\section*{Thermal noise frozen on an equalised bitline pair}

A bitline pair with capacitance $C$ from each line to ground and $C_c$ between the lines, brought to equilibrium at temperature $T$ and then slowly released, keeps a random differential voltage $v=v_1-v_2$ of variance
\begin{equation}\label{eq:main}
\sigma^2=\frac{2kT}{C+2C_c},
\end{equation}
where $k$ is Boltzmann's constant. A model pair with $C=50$~fF, $T=300$~K and an assumed $C_c=10$~fF has $\sigma=0.344$~mV.

\paragraph{On the premises.}
The lines are lumped classical nodes, with voltages measured from a noiseless precharge supply. An equaliser of conductance $g_e(t)$ joins them, and two equal precharge switches of conductance $g_p(t)$ tie them to the supply. Noiseless control means that these conductances are prescribed functions of time. Each switch is a linear conductor at temperature $T$ with an independent Johnson--Nyquist current of zero mean and correlation $2kTg(t)\,\delta(t-t')$. Until stated otherwise, the switches store no charge and charge is continuous.

\paragraph{On the factor 2.}
With noise currents $i_1$, $i_2$ from the precharge switches and $i_e$ from the equaliser, Kirchhoff's current law reads
\begin{equation}
C\dot v_{1,2}\pm C_c\dot v=-g_pv_{1,2}\mp g_ev+i_{1,2}\pm i_e .
\end{equation}
Half the difference of these two equations is
\begin{equation}\label{eq:mode}
C_d\dot v=-Gv+i,\qquad C_d=\frac C2+C_c,\qquad G=g_e+\frac{g_p}{2},
\end{equation}
with $i=i_e+(i_1-i_2)/2$. The correlation strength of $i$ is $2kT(g_e+2g_p/4)=2kTG$, that of a single conductance $G$. The factor 2 thus comes from the two ground capacitances acting in series, with $C_c$ in parallel to them.

\paragraph{On the missing resistance.}
In a time $dt$, equation~\eqref{eq:mode} shrinks $v$ by the fraction $G\,dt/C_d$ and adds an independent kick of variance $2kTG\,dt/C_d^2$. The variance $S(t)$ of $v$ therefore obeys
\begin{equation}
\dot S=-\frac{2G}{C_d}\left(S-\frac{kT}{C_d}\right).
\end{equation}
Damping and noise carry the same factor $G$, so the fixed point $kT/C_d=\sigma^2$ contains no resistance. Starting from $S_0$,
\begin{equation}\label{eq:relax}
S=\sigma^2+(S_0-\sigma^2)\,e^{-2\Lambda},\qquad
\Lambda=\frac{1}{C_d}\int_0^t G\,dt',
\end{equation}
while the mean of $v$ decays as $e^{-\Lambda}$. Equation~\eqref{eq:main} is the limit $\Lambda\to\infty$. A pair that has reached $\sigma^2$ keeps it for any subsequent $G(t)$, and at $G=0$ the voltage stops changing.

\paragraph{On dimensions.}
In volts, farads and seconds, $kT$ has the unit $\mathrm{F\,V^2}$ and $G$ the unit $\mathrm{F/s}$. Among $kT$, $C$, $C_c$ and a constant $G$, nothing can cancel the second in $G$. A variance independent of elapsed time and initial state must then have the form
\begin{equation}
\sigma^2=\frac{kT}{C}\,f(x),\qquad x=\frac{C_c}{C},
\end{equation}
and the dynamics supplies $f=2/(1+2x)$. At fixed $x$, $\sigma$ scales as $\sqrt{T/C}$. Resistance can enter when a time is added to the list, such as the duration of equalisation or of release.

\paragraph{On weak and strong coupling.}
Expanding the square root of \eqref{eq:main} gives
\begin{equation}
\sigma=
\begin{cases}
\sqrt{2kT/C}\,\bigl[1-x+O(x^2)\bigr], & x\ll1,\\[4pt]
\sqrt{kT/C_c}\,\bigl[1-1/(4x)+O(x^{-2})\bigr], & x\gg1 .
\end{cases}
\end{equation}
The leading terms cross at $x=1/2$. The model pair, with $x=0.200$, lies on the weak side; without coupling it would have $\sigma=0.407$~mV.

The average $u=(v_1+v_2)/2$ obeys $2C\dot u=-2g_pu+i_1+i_2$, whose noise is uncorrelated with $i$. After long precharging its variance is $kT/2C$ by the same argument. From $v_{1,2}=u\pm v/2$, the correlation coefficient of the two lines is
\begin{equation}
\rho=\frac{kT/2C-\sigma^2/4}{kT/2C+\sigma^2/4}=\frac{x}{1+x},
\end{equation}
here $0.167$. Strong coupling makes the lines fluctuate together.

A signal charge $Q$ placed on one floating line gives $v=Q/(C+2C_c)$. The charge whose signal equals $\sigma$ is therefore
\begin{equation}
Q_n=\sqrt{2kT(C+2C_c)},
\end{equation}
here $150$ elementary charges. Raising $C_c$ lowers the noise voltage, yet it also lowers the signal-to-noise ratio $Q/Q_n$ for a fixed charge.

\paragraph{On short and long equalisation.}
For a constant $G=G_0$, $\Lambda=t/\tau$ with $\tau=C_d/G_0$, so a weak switch and a short pulse are the same regime. Starting from a known voltage, $S_0=0$, equation~\eqref{eq:relax} gives
\begin{equation}
S=\sigma^2\bigl(1-e^{-2\Lambda}\bigr)
=\frac{2kTG_0t}{C_d^2}\bigl[1-\Lambda+O(\Lambda^2)\bigr].
\end{equation}
For $\Lambda\ll1$ the voltage diffuses at a rate proportional to the conductance. This leading term meets the plateau $\sigma^2$ at $\Lambda=1/2$, and for large $\Lambda$ the relative deficit is $e^{-2\Lambda}$.

The mean has its own crossover. An initial split $V_0>\sigma$ leaves a residue $V_0e^{-\Lambda}$, which falls to $\sigma$ at
\begin{equation}
\Lambda_*=\ln(V_0/\sigma).
\end{equation}
With assumed values $V_0=1$~V and $G_0=0.5$~mS, $\tau=70$~ps and $\Lambda_*=7.97$. The variance crosses over at $35$~ps, but the residue exceeds the noise until $558$~ps.

\paragraph{On slow release.}
Release speed matters once the switches store charge. Let them add a capacitance $2c(t)$ from each line to a noiseless node. By symmetry this injects no mean differential charge, and $q=(C_d+c)v$ obeys $\dot q=-Gv+i$. Assume that release starts from equilibrium at $t=0$ and that conductance and stored capacitance fall together:
\begin{equation}
G=G_0y,\qquad c=c_0y,\qquad y=e^{-t/t_r}.
\end{equation}
The variance $P$ of $q$ obeys $\dot P=-2GP/(C_d+c)+2kTG$. Its excess over the instantaneous equilibrium value, $D=P-kT(C_d+c)$, starts at zero and follows
\begin{equation}
\dot D=-\frac{2G}{C_d+c}\,D-kT\dot c .
\end{equation}
Each step $|dy|$ adds $kTc_0|dy|$ to $D$, of which the fraction
\begin{equation}
\exp\left(-\int_t^\infty\frac{2G\,dt'}{C_d+c}\right)=(1+\epsilon y)^{-p},
\qquad \epsilon=\frac{c_0}{C_d},\quad p=\frac{2G_0t_r}{c_0},
\end{equation}
survives. The final voltage variance is $P/C_d^2=\sigma^2(1+\Delta)$, with
\begin{equation}\label{eq:excess}
\Delta=\epsilon\int_0^1(1+\epsilon y)^{-p}\,dy
=\frac{1-(1+\epsilon)^{1-p}}{p-1},
\end{equation}
and $\Delta=\ln(1+\epsilon)$ at $p=1$. The integrand decreases with $p$, so $0<\Delta\le\epsilon$. At fixed $\epsilon$,
\begin{equation}
\Delta=
\begin{cases}
\epsilon-p\bigl[(1+\epsilon)\ln(1+\epsilon)-\epsilon\bigr]+O(p^2), & p\to0,\\[4pt]
1/p+1/p^2+O(p^{-3}), & p\to\infty .
\end{cases}
\end{equation}
Abrupt release traps the charge variance of the larger capacitance $C_d+c_0$ on $C_d$. Slow release lets the excess drain, leaving the resistance-dependent term $c_0/(2G_0t_r)$, which vanishes as $t_r\to\infty$. The leading terms $\epsilon$ and $1/p$ cross at $t_r=\tau/2$.

For an assumed $c_0=1$~fF the bound is $\epsilon=2.86$\,\%. Equation~\eqref{eq:excess} gives $\Delta=1.81$\,\% at the crossover. For assumed release times of $5$~ps and $500$~ps it gives $2.66$\,\% and $0.200$\,\%.

The excess variance stays near the bound $\epsilon$ for fast release, bends over around $t_r=\tau/2=35$~ps, and then falls as $1/p=c_0/(2G_0t_r)$. The figure shows equation~\eqref{eq:excess} and these two leading terms against the release time for the model pair, with $C_d=35$~fF, $c_0=1$~fF and $G_0=0.5$~mS held fixed.

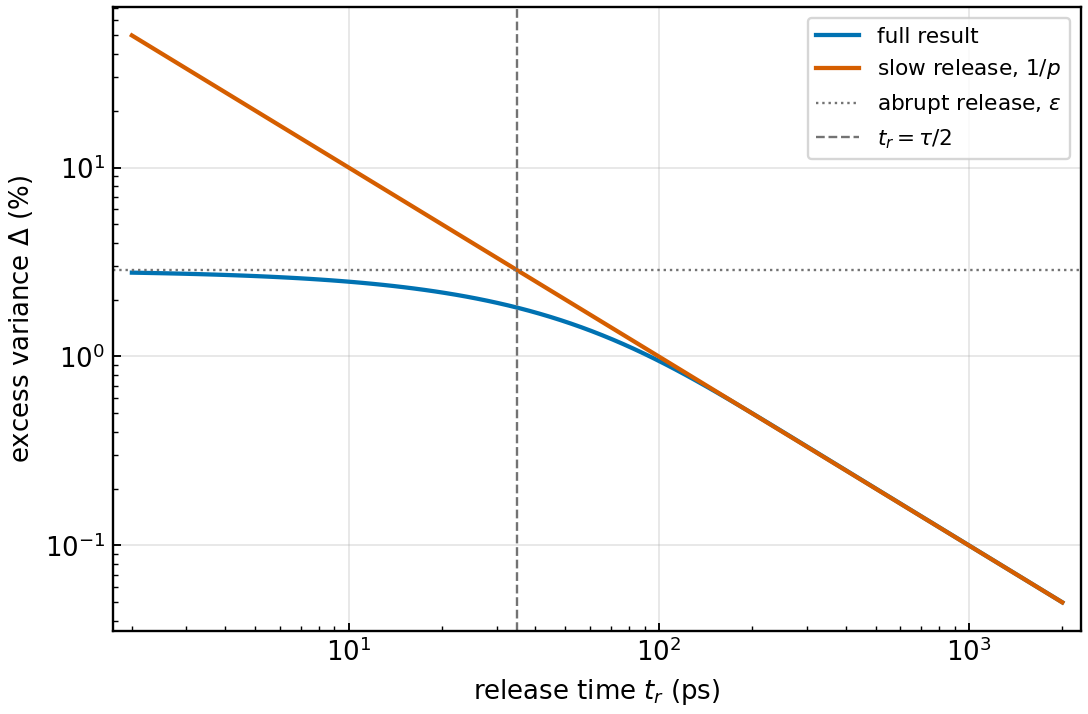

\paragraph{On low temperature and small capacitance.}
The elementary charge $q_e$ supplies another dimensionless group, $N=kTC_d/q_e^2$. Take a pair cut off from the supply, with $c=0$, whose equaliser transfers whole electrons starting from equal line charges. Then $v=nq_e/C_d$ with integer $n$. Assume Boltzmann weights for the charging energies $(nq_e)^2/2C_d$. The partition sum and the variance relative to \eqref{eq:main} are
\begin{equation}
Z(N)=\sum_{n=-\infty}^{\infty}e^{-n^2/2N},\qquad
F(N)=\frac{\langle n^2\rangle}{N}=2N\frac{d\ln Z}{dN}.
\end{equation}
Poisson summation gives $Z(N)=\sqrt{2\pi N}\,Z(N')$ with $N'=1/(4\pi^2N)$, and differentiation turns this into $F(N)=1-F(N')$. The terms $n=0,\pm1$ give the behaviour at small $N$, and this relation carries it over to large $N$:
\begin{equation}
F\simeq
\begin{cases}
(2/N)\,e^{-1/2N}, & N\to0,\\[4pt]
1-8\pi^2N\,e^{-2\pi^2N}, & N\to\infty .
\end{cases}
\end{equation}
The crossover is at $N=N'=1/2\pi$, where $F=1/2$. For the model pair this corresponds to $T=q_e^2/(2\pi kC_d)=8.45$~mK. At $300$~K it has $\sqrt N=75.1$ and lies on the continuous side.

\paragraph{On the range of validity.}
Within the stated premises, each of the three corrections to \eqref{eq:main} is small under its own condition: $|S_0-\sigma^2|\,e^{-2\Lambda}\ll\sigma^2$ for the initial state, $\epsilon\ll1$ or $p\gg1$ for the release, and $N\gg1/2\pi$ for the discreteness of charge.